# Worked problem: silane flux in a re-entrant capacitor mould

## Problem

Polysilicon is deposited from SiH₄ of molecular mass $m$ = 32.12 amu at partial pressure $p$ = 30 Pa and temperature $T$ = 870 K. The mould is a trench, treated as infinitely long, whose cross-section is a circle of radius $R$ = 150 nm. The flat wafer surface cuts off the top of the circle, leaving a knife-edged slot of width $w$ = 15 nm.

The model has three premises:

- The gas above the wafer is Maxwellian and isotropic, so the flux $F_0=p/\sqrt{2\pi m k_BT}$ strikes the flat surface and enters the slot.
- Inside the mould, molecules fly from wall to wall without gas collisions. The flux is steady and the shape is held fixed.
- At each hit a molecule sticks with an assumed uniform probability $s$ = 10⁻⁵, adding one atom to a film of assumed atom density $n_f$ = 5 × 10²² cm⁻³. Otherwise it leaves the same point with a cosine distribution (diffuse re-emission).

Let $N(x)$ be the mean number of further wall hits that a non-sticking molecule emitted at wall point $x$ makes before it escapes.

**(a)** Express the incident flux $F(x)$ through $N(x)$ to first order in $s$, for any cavity shape.

**(b)** Find $N$ for this mould.

**(c)** Find the growth rate on the flat surface and the step coverage, defined as the local growth rate divided by the flat-surface rate.

**(d)** Find a limit on $s$ that guarantees a coverage of 99 %.

## Solution

### (a) Flux in any cavity

By the cosine law, a molecule emitted at $x$ lands on the wall element $dA'$ at $x'$ with probability $K\,dA'$, where

$$K(x,x')=\frac{\cos\theta\,\cos\theta'}{\pi r^2}.$$

Here $r$ is the distance between the points, and $\theta,\theta'$ are the angles between the connecting line and the wall normals. For points hidden from each other, $K=0$.

Write $\hat Kf=\int K(x,x')f(x')\,dA'$, integrated over the walls. Then $\hat K1$ is the probability of at least one further hit, and $g=1-\hat K1$ is the probability of direct escape. Likewise, $\hat K^j1$ is the probability of at least $j$ further hits. Summing these probabilities gives the mean count:

$$N=\sum_{j\ge1}\hat K^j1,\qquad\text{so}\qquad N=\hat K(1+N).\tag{1}$$

We require $N$ to have a finite maximum $N_{\max}$.

Because $K$ is symmetric, the same kernel describes arrival at $x$. The opening acts as a cosine-law source and contributes $F_0g$. With $y=F/F_0$, the flux balance is

$$y=g+(1-s)\hat Ky.$$

Substituting $g=1-\hat K1$ gives $(1-\hat K)(1-y)=s\hat Ky$, and iteration gives

$$1-y=s\sum_{j\ge1}\hat K^jy.\tag{2}$$

At $s=0$ the right side vanishes, so **the flux equals $F_0$ everywhere, whatever the shape**. Putting $y=1$ on the right gives the first-order result:

$$\boxed{F(x)\simeq F_0\,[1-sN(x)]}\tag{3}$$

Equation (2) also bounds the error. Since $y\ge0$, its right side is non-negative, so $y\le1$ and hence $1-y\le sN$. Reinserting $y\ge1-sN_{\max}$ gives

$$sN\,(1-sN_{\max})\le 1-\frac{F}{F_0}\le sN.\tag{4}$$

The expansion parameter is therefore $sN_{\max}$.

### (b) Hit count in the mould

Measure the angle $\phi$ at the circle's centre, starting from the bottom. The wall spans $|\phi|\le\phi_0$, with the lips at

$$\phi_0=\pi-\arcsin\frac{w}{2R},$$

which is 3.092 rad.

Two wall points with axial offset $z$ have $r^2=\ell^2+z^2$, where $\ell=2R\sin(|\phi-\phi'|/2)$ is the chord. Both cosines equal $\ell^2/(2Rr)$. Integrating $K$ over all $z$ gives $\ell/(8R^2)$, and the arc element is $R\,d\phi'$, so

$$\hat Kf=\frac14\int_{-\phi_0}^{\phi_0}\sin\frac{|\phi-\phi'|}{2}\,f(\phi')\,d\phi'.$$

With $\tau=\phi_0/2$, the escape probability is $g=\cos\tau\,\cos(\phi/2)$. It is at least $\cos^2\tau>0$ on every flight, so $N_{\max}$ is finite.

The slope of this kernel jumps by $1/4$ at $\phi=\phi'$. Differentiating twice with respect to $\phi$ therefore gives

$$(\hat Kf)''+\tfrac14\hat Kf=\tfrac14f.$$

For $f=1+N$, equation (1) becomes $N''=1/4$, whose symmetric solution is $N=N_0+\phi^2/8$. Evaluating equation (1) at $\phi=0$ fixes the constant:

$$N_0=N_0(1-\cos\tau)+\tau\sin\tau-\tfrac12\tau^2\cos\tau.$$

Thus $N_0=\tau\tan\tau-\tau^2/2$, and

$$N(\phi)=\tau\tan\tau-\frac{\phi_0^2-\phi^2}{8}.\tag{5}$$

The count is smallest at the bottom and largest just under the lips, where $N_{\max}=\tau\tan\tau$ = 61.8.

### (c) Growth rate and coverage

With $\sqrt{2\pi mk_BT}$ = 6.34 × 10⁻²³ kg m/s, the incoming flux is

$F_0$ = (30 Pa)/(6.34 × 10⁻²³ kg m/s) = 4.73 × 10²³ m⁻² s⁻¹.

The model's flat-surface growth rate is

$v_0=sF_0/n_f$ = (4.73 × 10¹⁸ m⁻² s⁻¹)/(5.00 × 10²⁸ m⁻³) = 0.0946 nm/s.

Since $s$ is uniform, the step coverage equals $F/F_0$. Equations (3) and (5) give:

| Position | Direct flux $g$ (% of $F_0$) | $N$ | Deficit $sN$ (%) | Coverage (%) |
|---|---|---|---|---|
| Bottom, $\phi=0$ | 2.50 | 60.6 | 0.0606 | 99.939 |
| Widest point, $\phi=\pi/2$ | 1.77 | 60.9 | 0.0609 | 99.939 |
| Under the lip, $\phi=\phi_0$ | 0.0625 | 61.8 | 0.0618 | 99.938 |

By equation (4), the first-order deficits are too large by at most the fraction $sN_{\max}$ = 6.18 × 10⁻⁴ of their values. At all three positions re-emitted molecules supply most of the flux, and the film grows most slowly under the lips.

### (d) Limit on sticking

The upper bound in equation (4) holds for any $s$, so the coverage is at least $1-sN_{\max}$ everywhere. The target is met if

$s\le$ 0.010/61.8 = 1.62 × 10⁻⁴.

The sticking probability in this model mould can thus rise to 16 times the assumed value while the coverage stays above 99 %.

The plot below shows the deficit under the lip against $s$ for $R$ = 150 nm and $w$ = 15 nm, with the two bounds of equation (4) enclosing the solution of the full flux balance. The three curves nearly coincide up to the allowed deficit of 1 %, so the guaranteed limit $s$ = 1.62 × 10⁻⁴ is very close to the true one. They separate only as $sN_{\max}$ becomes a sizeable fraction of one, where the first-order result overstates the deficit.

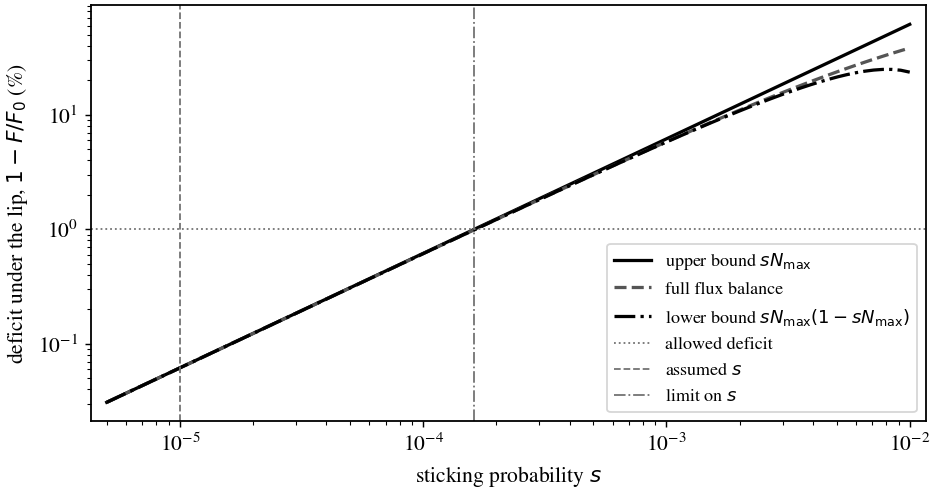

